Dear colleague,

Before you read an orbital eigenvalue as an ionisation energy, measure it from the value that its potential takes far from the ion. The problem below finds that value for two model exchange potentials, that of Becke and Johnson (BJ) and that of Gritsenko, van Leeuwen, van Lenthe and Baerends (GLLB).

CONVENTIONS

The electrons are nonrelativistic and the nucleus is a fixed point charge. Every potential is the potential energy of one electron. I write m for the electron mass and e² for the Coulomb constant times the squared elementary charge. With the hartree Eₕ = 27.211 eV and the Bohr radius a₀ = 0.52918 Å,

e² = Eₕa₀ = 14.40 eV Å,   ħ²/m = Eₕa₀².

Setting Eₕ = a₀ = 1 turns each formula into atomic units.

Sums run over the occupied orbitals φᵢ of one spin. Their eigenvalues are εᵢ, and the highest of these is ε_H. For that spin define

n = Σ |φᵢ|²,   t = Σ |∇φᵢ|²,   γ(r, r′) = Σ φᵢ(r) φᵢ*(r′).

Thus n is the density of one spin, and t contains no factor 1/2. The Slater potential is

v_S(r) = −[e²/n(r)] ∫ |γ(r, r′)|² / |r − r′| d³r′.   (1)

Each spin contributes (1/2) ∫ n v_S d³r to the exchange energy. The exchange potential v_x is the functional derivative of this energy with respect to n, taken to vanish far from a finite system. The response potential is the difference v_resp = v_x − v_S. The two models replace it by

w_BJ = C e² √(t/n),   (2)

w_GLLB = K Σ √[Eₕ(ε_H − εᵢ)] |φᵢ|²/n,   (3)

where C and K are pure numbers. Since √(t/n) is an inverse length, both expressions are energies. In this problem I add both to the same Slater potential: v_BJ = v_S + w_BJ and v_GLLB = v_S + w_GLLB.

THE PROBLEM

A model ion of nuclear charge Z has two electrons of opposite spin in the hydrogenic 1s orbital

φ = √(λ³/π) exp(−x),   x = λr,   λ = Z/a₀.

This orbital has the eigenvalue ε₁ = −Z²Eₕ/2 in the bare potential −Ze²/r. Evaluate all potentials with hydrogenic orbitals held fixed, and all energies to first order in the electron repulsion. Take Z = 3, a model of Li⁺, for which λ = 5.669 Å⁻¹ and ε₁ = -122.45 eV.

(a) Fix C and K so that both models reproduce v_resp in the uniform electron gas.

(b) Find the limits of v_BJ and v_GLLB far outside a finite system.

(c) Evaluate both potentials for the ion at x = 0, 1, 2, 4 and 8, and compare them with v_x.

(d) Compare the 1s eigenvalue of each model with the ionisation energy. Repeat for Z = 8.

(e) Add an occupation η, with 0 < η ≤ 1, to the spin-up hydrogenic 2s orbital. Evaluate both response terms for η = 1, and find what happens as η tends to zero.

THE SOLUTION

(a) The uniform gas

The orbitals of one spin are plane waves with wave numbers k up to k_F, so that n = k_F³/(6π²). With u = k/k_F, an average over the occupied states is an integral from 0 to 1 with the weight 3u² du. Averaging the plane waves in this way gives

γ = 3n j₁(y)/y,   y = k_F |r − r′|,

where j₀ = (sin y)/y and j₁ = (sin y − y cos y)/y² are spherical Bessel functions. Equation (1) becomes

v_S = −(36π e² n/k_F²) ∫ (j₁²/y) dy,

with y running from 0 to ∞. The derivative of j₀² + j₁² is −4j₁²/y, and this sum of squares falls from 1 at the origin to 0 at infinity. The integral is therefore 1/4, and

v_S = −3e²k_F/(2π).

The exchange energy per volume of this spin is n v_S/2, which is proportional to n to the power 4/3. In the gas v_x is its derivative with respect to n, so v_x = (2/3)v_S = −e²k_F/π. The difference is

v_resp = e²k_F/(2π).   (4)

For BJ, t/n is the mean of k², which is 3k_F²/5. Equating (2) and (4) gives C √(3/5) = 1/(2π), or

C = (1/π) √(5/12) = 0.2055.   (5)

For GLLB, the potential of the gas is constant, so ε_H − εᵢ = ħ²k_F²(1 − u²)/(2m). The square root in (3) is then e²k_F √[(1 − u²)/2]. Substituting u = sin θ shows that the integral of u² √(1 − u²) from 0 to 1 is π/16. Hence

w_GLLB = K e²k_F · 3π/(16√2),

and equating this with (4) gives

K = 8√2/(3π²) = 0.382.   (6)

(b) Far outside

Let the occupied orbitals be bound s states of a spherical potential that approaches a constant v_∞ with a 1/r tail. At large r the radial equation makes each orbital a power of r times exp(−κᵢr), where

ħ²κᵢ²/(2m) = v_∞ − εᵢ.

The highest orbital has the smallest decay constant, κ_H. The ratio of any lower orbital to it vanishes exponentially, and its own logarithmic derivative tends to −κ_H. Thus t/n tends to κ_H². Since e²κ_H = √[2Eₕ(v_∞ − ε_H)], equations (2) and (5) give

w_BJ → (1/π) √[5Eₕ(v_∞ − ε_H)/6].   (7)

Here v_∞ and ε_H both belong to the potential that generated the orbitals. With v_∞ = 0, and in atomic units, the limit reads (1/π) √(−5ε_H/6).

In (3) the highest orbital has the coefficient zero, and the weight |φᵢ|²/n of every lower orbital vanishes at large r. Therefore

w_GLLB → 0.   (8)

The Cauchy–Schwarz inequality gives |γ(r, r′)|² ≤ n(r) n(r′). By (1), |v_S| is then bounded by the Coulomb potential of the density n, which vanishes at infinity. So (7) and (8) are also the limits of the full potentials: v_BJ tends to a positive constant and v_GLLB to zero.

(c) The two-electron ion

Each spin has one orbital, so n = φ² and γ = φ(r)φ(r′). Equation (1) reduces to v_S = −U, where U is the repulsion due to one 1s charge cloud. The charge inside the radius r acts as if it sat at the centre, and each shell outside contributes its interior potential. In the scaled radius s the cloud has the distribution 4s² exp(−2s) ds. The inner part contributes e²λ[1 − (1 + 2x + 2x²) exp(−2x)]/x, and the outer part contributes e²λ(1 + 2x) exp(−2x). With e²λ = ZEₕ their sum is

U = ZEₕ [1 − (1 + x) exp(−2x)]/x.   (9)

It equals ZEₕ = 81.63 eV at the nucleus and approaches e²/r far outside.

The exchange energy of one spin is now

−(e²/2) ∫∫ n(r) n(r′) / |r − r′| d³r d³r′,

whose functional derivative is −U. Hence v_x = v_S, and the response potential of this ion is zero.

The GLLB sum has a single term, with εᵢ = ε_H, so w_GLLB = 0 and v_GLLB = v_x at every radius. For BJ, the orbital is a single exponential, so √(t/n) = |∇φ|/φ = λ at every radius. The BJ term is the constant

Δ = C e²λ = C Z Eₕ = 0.2055 × 14.40 eV Å × 5.669 Å⁻¹ = 16.77 eV.   (10)

Inserting v_∞ = 0 and ε_H = ε₁ in (7) gives the same constant. The potentials v_GLLB = −U and v_BJ = −U + Δ take these values:

x = 0, at the nucleus: v_GLLB = -81.63 eV, v_BJ = -64.86 eV
x = 1, r = 0.176 Å: v_GLLB = -59.54 eV, v_BJ = -42.76 eV
x = 2, r = 0.353 Å: v_GLLB = -38.57 eV, v_BJ = -21.80 eV
x = 4, r = 0.706 Å: v_GLLB = -20.37 eV, v_BJ = -3.60 eV
x = 8, r = 1.41 Å: v_GLLB = -10.20 eV, v_BJ = 6.57 eV

By Gauss's law U falls monotonically from ZEₕ to zero. Because C < 1, v_BJ changes sign once, where [1 − (1 + x) exp(−2x)]/x = C. The root is x = 4.865 for every Z, which for our ion is r = 0.858 Å.

(d) Eigenvalue and ionisation energy

The repulsion energy of the two electrons is the mean of U in the 1s orbital. From (9), with x running from 0 to ∞,

J = ZEₕ ∫ 4x exp(−2x) [1 − (1 + x) exp(−2x)] dx
  = ZEₕ (1 − 1/4 − 1/8) = 5ZEₕ/8 = 51.02 eV.

To first order the ion has the energy 2ε₁ + J. After one electron is removed the energy is ε₁. The ionisation energy is therefore

I = −ε₁ − J = Z(4Z − 5)Eₕ/8 = 71.43 eV,   (11)

and the formula is positive for Z > 5/4.

The Kohn–Sham potential consists of the nuclear attraction, the Hartree potential 2U and the model exchange potential −U + w, where w is either response term. The perturbation of the bare problem is thus U + w, and its mean in the 1s orbital is the first-order shift of the eigenvalue:

ε_GLLB = ε₁ + J = −I = -71.43 eV,

ε_BJ = ε₁ + J + Δ = −I + Δ = -54.66 eV.

If you took −ε_BJ for the ionisation energy, you would fall short of (11) by the fraction

Δ/I = 8C/(4Z − 5) = 23.5 %.

For Z = 8 the same formulas give I = 734.7 eV and Δ = 44.7 eV, a fraction of 6.09 %. The offset grows in proportion to Z, while its share of I falls.

An electron at rest far from the ion has the energy Δ in the BJ potential and zero in the GLLB potential. The binding energies measured from these levels agree:

Δ − ε_BJ = 0 − ε_GLLB = I = 71.43 eV.

The two Kohn–Sham potentials of this ion differ by a constant, so they also have the same eigenfunctions and the same level spacings.

The plot below shows the two exchange potentials against x for Z = 3, together with their far values and the 1s eigenvalues of the full Kohn–Sham potentials. With the same −e²/r tail, v_GLLB rises towards zero and v_BJ towards Δ = 16.77 eV. The BJ eigenvalue is raised by the same Δ, so each eigenvalue lies I = 71.43 eV below the far value of its own potential.

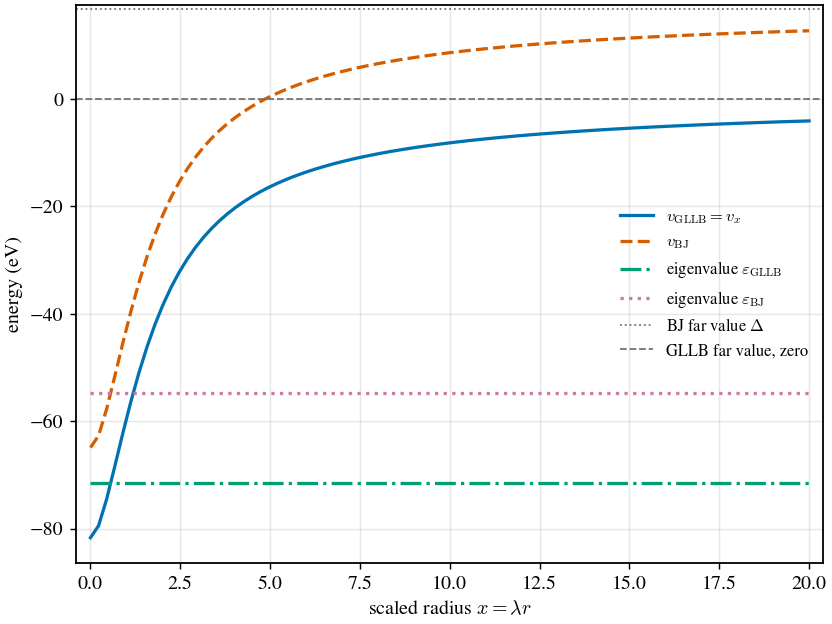

(e) Adding charge to the 2s orbital

The hydrogenic 2s orbital is

χ = √[λ³/(32π)] (2 − x) exp(−x/2),

with the eigenvalue ε₂ = −Z²Eₕ/8 = -30.61 eV. Its terms in the spin-up sums carry the factor η. For any η > 0 it is the highest occupied orbital of that spin, so ε_H = ε₂ and ε_H − ε₁ = 3Z²Eₕ/8. Squaring the orbitals and their radial derivatives gives n = φ²A and t = λ²φ²B, where

A = 1 + η (2 − x)² exp(x)/32,
B = 1 + η (4 − x)² exp(x)/128.

Equations (2) and (3) then give, for spin up,

w_BJ = Δ √(B/A),   w_GLLB = D/A,   (12)

D = K √(3/8) ZEₕ = 19.10 eV.

For η = 1 the values are:

x = 0: w_GLLB = 17.0 eV, w_BJ = 16.8 eV
x = 1: w_GLLB = 17.6 eV, w_BJ = 17.6 eV
x = 2: w_GLLB = 19.1 eV, w_BJ = 18.6 eV
x = 4: w_GLLB = 2.44 eV, w_BJ = 6.00 eV
x = 8: w_GLLB = 0.00569 eV, w_BJ = 5.60 eV

The GLLB term reaches its maximum D at x = 2, the node of χ, where the whole spin-up density is that of the 1s orbital. Far outside, A grows without bound and the term vanishes, as (8) requires. There √(B/A) approaches (x − 4)/[2(x − 2)], so w_BJ rises from below to Δ/2 = 8.39 eV. This is (7) with v_∞ = 0 and ε_H = ε₂.

Now let η tend to zero at a fixed radius, so that A and B tend to 1. The GLLB term tends to D, whereas it was zero for the ion of part (c). Its far value is zero in both cases, so it jumps by D when the 2s orbital begins to fill. The BJ term tends to Δ, its value in part (c), but its far value is Δ/2 for every η > 0 and Δ at η = 0. Measured from its own far value, the BJ term therefore jumps from zero to Δ/2.

With the hydrogenic orbitals held fixed, the two models, both matched to the same uniform gas, thus give jumps of 19.10 eV (GLLB) and 8.39 eV (BJ) for our model ion. Their ratio is the same for every Z:

2D/Δ = 16/(π√5) = 2.28.

With best wishes